## Polarisation anisotropy of a buried InGaAs/InP wire: response to changed conditions

**Question.** A cylindrical InGaAs wire of radius $R$ lies along $z$ in InP. Light from electron–hole recombination is detected normal to the wire through an analyser set along the axis ($I_\parallel$) or across it ($I_\perp$). The degree of polarisation is

$$\rho=\frac{I_\parallel-I_\perp}{I_\parallel+I_\perp}.$$

How does $\rho$ respond when one of the following is changed: the radius, the tilt of the wire, the temperature, or the cladding?

### Premises and reference result

The wire and its confinement are axially symmetric. The conduction state is $s$-like with an envelope of orbital angular momentum $L=0$ about $z$. The valence states derive from the $J=3/2$ quartet; the split-off band is left out. Interband dipole transitions are vertical in $k_z$. Until the cladding is changed, wire and surroundings have equal optical permittivity, so that $\rho$ is purely electronic.

Axial symmetry conserves $F_z=J_z+L$. A valence subband may mix several $J_z$, but its component with $L=0$ has $J_z=F_z$. The angular integral with the electron envelope removes every other component. With the phase convention

$$|\tfrac32,\tfrac12\rangle=\sqrt{\tfrac23}\,|Z\uparrow\rangle-\tfrac1{\sqrt6}|(X+iY)\downarrow\rangle,\qquad |\tfrac32,\tfrac32\rangle=-\tfrac1{\sqrt2}|(X+iY)\uparrow\rangle,$$

the strengths, summed over electron spin and in units of $|\langle S|p_x|X\rangle|^2$, are as follows.

| $F_z$ | parallel | perpendicular | $\rho$ |
|---|---|---|---|
| $\pm1/2$ | 2/3 | 1/6 | 3/5 |
| $\pm3/2$ | 0 | 1/2 | −1 |

The envelope overlap multiplies both strengths of a subband equally and cancels from its $\rho$. Mixing therefore alters the brightness of a line, but not its polarisation.

### A model for line positions and brightness

Changes that involve two lines require their energies and overlaps. Take hard walls at $r=R$, $k_z=0$, and the spherical Luttinger Hamiltonian, with hole energy counted downward from the valence edge:

$$H=\frac{\hbar^2}{2m_e}\left[\left(\gamma_1+\tfrac52\gamma\right)k^2-2\gamma(\mathbf k\cdot\mathbf J)^2\right].$$

Here $m_e$ is the free-electron mass. The wire has assumed parameters $\gamma_1=$ 11 and $\gamma=$ 4.5. At $k_z=0$ the diagonal coefficients of $k^2$ are $\gamma_1-\gamma$ for $J_z=\pm1/2$ and $\gamma_1+\gamma$ for $J_z=\pm3/2$. The term $-\sqrt3\,\gamma(k_x-ik_y)^2$ couples $J_z=-3/2$ to $1/2$, and $-1/2$ to $3/2$. Each bright subband with $F_z>0$ thus joins an $L=0$ component $f$ to an $L=2$ component $g$; those with $F_z<0$ are their time-reversed partners.

Let $u=r/R$ and $s=\sqrt{(\gamma_1-2\gamma)/(\gamma_1+2\gamma)}$. The bulk solutions of heavy and light mass have radial arguments $xu$ and $sxu$. For $F_z=1/2$ their amplitudes $(f,g)$ are

$$\left(\sqrt3\,J_0(xu),\,-J_2(xu)\right),\qquad \left(J_0(sxu),\,\sqrt3\,J_2(sxu)\right),$$

and for $F_z=3/2$ they are

$$\left(J_0(xu),\,-\sqrt3\,J_2(xu)\right),\qquad \left(\sqrt3\,J_0(sxu),\,J_2(sxu)\right).$$

Combining each pair so that $f(1)=0$ gives, in both cases,

$$f=\sqrt3\left[J_0(sx)J_0(xu)-J_0(x)J_0(sxu)\right],$$

$$g=-c\,J_0(sx)J_2(xu)-(4-c)\,J_0(x)J_2(sxu),$$

with $c=1$ for $F_z=1/2$ and $c=3$ for $F_z=3/2$. The remaining condition $g(1)=0$ fixes $x$:

$$c\,J_0(sx)J_2(x)+(4-c)\,J_0(x)J_2(sx)=0,\qquad E=\frac{\hbar^2(\gamma_1-2\gamma)x^2}{2m_eR^2}.$$

The lowest roots are $x_{1/2}=$ 4.092 and $x_{3/2}=$ 5.047. The next bright level with $F_z=\pm1/2$ lies above both. Subbands without an $L=0$ component are dark at $k_z=0$ and do not enter the sum.

The electron envelope is $J_0(ju)$, where $j$ is the first zero of $J_0$. The squared overlap is

$$O=\frac{\left[\int_0^1 f\,J_0(ju)\,u\,du\right]^2}{\int_0^1J_0(ju)^2u\,du\;\int_0^1(f^2+g^2)\,u\,du}.$$

It equals 0.899 for $F_z=\pm1/2$ and 0.158 for $F_z=\pm3/2$. These numbers belong to the model with the assumed Luttinger parameters.

### Change 1: the radius is doubled, one line detected

**Reasoning.** The detector accepts the lowest bright line, $F_z=\pm1/2$. A new radius preserves axial symmetry, so the $L=0$ component still has $J_z=\pm1/2$. The predicted change in $\rho$ is zero, although the line moves in energy.

**Calculation.** Going from $R=$ 5 nm to 10 nm lowers the hole confinement energy from 51.0 meV to 12.8 meV, a factor of 4. The overlap contains $u$ but not $R$, and stays fixed. The strengths remain in the ratio $4:1$, so $\rho=3/5$ before and after.

### Change 2: the wire is tilted towards the detector

**Reasoning.** Let the axis leave the plane normal to the line of sight by an angle $\theta$. The analyser set along the projected axis then receives less of the strong $z$ dipole and some of the weak transverse dipole. The crosswise analyser still receives the transverse strength. Hence $\rho$ falls, and it reaches zero when the wire is seen end-on.

**Calculation.** The $z$ and transverse dipoles of $|\tfrac32,\tfrac12\rangle$ lead to opposite electron spins, so their intensities add without interference:

$$I_\parallel(\theta)=\tfrac23\cos^2\theta+\tfrac16\sin^2\theta,\qquad I_\perp=\tfrac16,$$

$$\rho(\theta)=\frac{3\cos^2\theta}{2+3\cos^2\theta}.$$

For $\theta=$ 30° this gives $\rho=$ 0.529, a change of −0.0706.

### Change 3: the temperature is raised, two lines detected

**Reasoning.** The detector now counts the two lowest bright lines, $F_z=\pm1/2$ and $F_z=\pm3/2$. Heating populates the upper hole pair, whose light is polarised across the wire. Thus $\rho$ must fall. The loss is limited because the upper line has the smaller overlap: even equal populations leave the lower line stronger.

**Calculation.** Compare rates per unit wavevector at $k_z=0$, with Boltzmann hole occupations, a common electron occupation and the same photon-energy factor for both lines. Define

$$q=\frac{O_{3/2}}{O_{1/2}}\,e^{-\Delta E/k_BT},\qquad \Delta E=E_{3/2}-E_{1/2}.$$

Adding the strengths gives

$$\rho=\frac{(\tfrac23-\tfrac16)-\tfrac12q}{(\tfrac23+\tfrac16)+\tfrac12q}=\frac{3-3q}{5+3q},\qquad \rho-\frac35=-\frac{24\,q}{5(5+3q)}.$$

At $R=$ 5 nm the splitting is $\Delta E=$ 26.6 meV. Heating from 10 K to 300 K takes $\rho$ from 0.600 to 0.542. For a fixed positive splitting, $q$ stays below $O_{3/2}/O_{1/2}$ at every finite temperature. The corresponding lower bound on $\rho$ is 0.447.

### Change 4: the radius is doubled, two lines detected

**Reasoning.** The temperature is held at 300 K. Neither line changes its own polarisation, but their splitting scales as $R^{-2}$. In a thicker wire the upper pair is more populated relative to the lower pair, so $\rho$ falls. The radius acts here through occupation, which was absent from Change 1.

**Calculation.** Doubling $R$ divides $\Delta E$ by 4, to 6.65 meV, while the overlap ratio is unchanged. The parameter $q$ rises from 0.0629 to 0.136, and $\rho$ falls from 0.542 to 0.479.

The degree of polarisation $\rho$ of the two lines together is plotted against temperature for $R=$ 5 nm and 10 nm, with the Luttinger parameters held fixed. In the thicker wire the fall sets in at a lower temperature. Both curves stay above the dotted bound for equal populations, $\rho=$ 0.447.

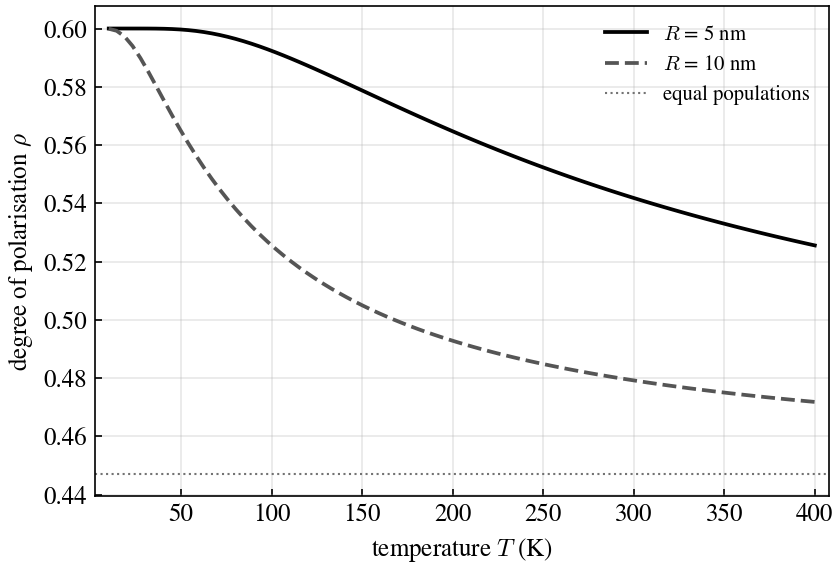

### Change 5: the InP cladding is replaced by vacuum

**Reasoning.** Return to the lowest bright line alone, with the wire normal to the line of sight, and admit unequal permittivities. The electronic ratio $4:1$ survives because the cylinder remains axially symmetric. The surface charge induced by a transverse field weakens that field inside a wire of higher permittivity; an axial field passes unchanged. Lowering the outside permittivity strengthens this contrast, so $\rho$ rises.

**Calculation.** Let $R$ be much smaller than the optical wavelength, and let the relative permittivities $\varepsilon_w$ of the wire and $\varepsilon_m$ of the medium be real. For an applied transverse field $E_0$, the outside potential is $-E_0r\cos\varphi+bR^2\cos\varphi/r$ and the inside potential is $-E_{\rm in}r\cos\varphi$. Continuity of the potential and of the normal displacement gives

$$E_{\rm in}=E_0-b,\qquad \varepsilon_wE_{\rm in}=\varepsilon_m(E_0+b),$$

$$d=\frac{E_{\rm in}}{E_0}=\frac{2\varepsilon_m}{\varepsilon_w+\varepsilon_m}.$$

By reciprocity, the emitted transverse intensity carries the factor $d^2$, and the axial intensity carries the factor 1. Therefore

$$\rho=\frac{4-d^2}{4+d^2}.$$

For InP take $\varepsilon_m=$ 9.6, the compiled high-frequency value at 300 K (Rakita 2019), as the permittivity at the photon frequency. The wire has an assumed $\varepsilon_w=$ 12. The buried wire then has $\rho=$ 0.670; with $\varepsilon_m=1$ the value is 0.988. The change is +0.318.

For the $F_z=\pm3/2$ line the same replacement leaves $\rho=-1$: its parallel intensity is zero, and the field factor merely rescales the perpendicular one.

### Summary of the responses

| Change | Lines detected | $\rho$ before | $\rho$ after | Sign |
|---|---|---|---|---|
| Radius doubled | $\pm1/2$ | 3/5 | 3/5 | 0 |
| Tilt to 30° | $\pm1/2$ | 3/5 | 0.529 | − |
| 10 K to 300 K | $\pm1/2$ and $\pm3/2$ | 0.600 | 0.542 | − |
| Radius doubled at 300 K | $\pm1/2$ and $\pm3/2$ | 0.542 | 0.479 | − |
| InP to vacuum | $\pm1/2$ | 0.670 | 0.988 | + |

The angular momentum of the $L=0$ component and the viewing angle set the electronic polarisation of each line, occupation and overlap set the weights of the lines, and the permittivity contrast rescales their transverse light.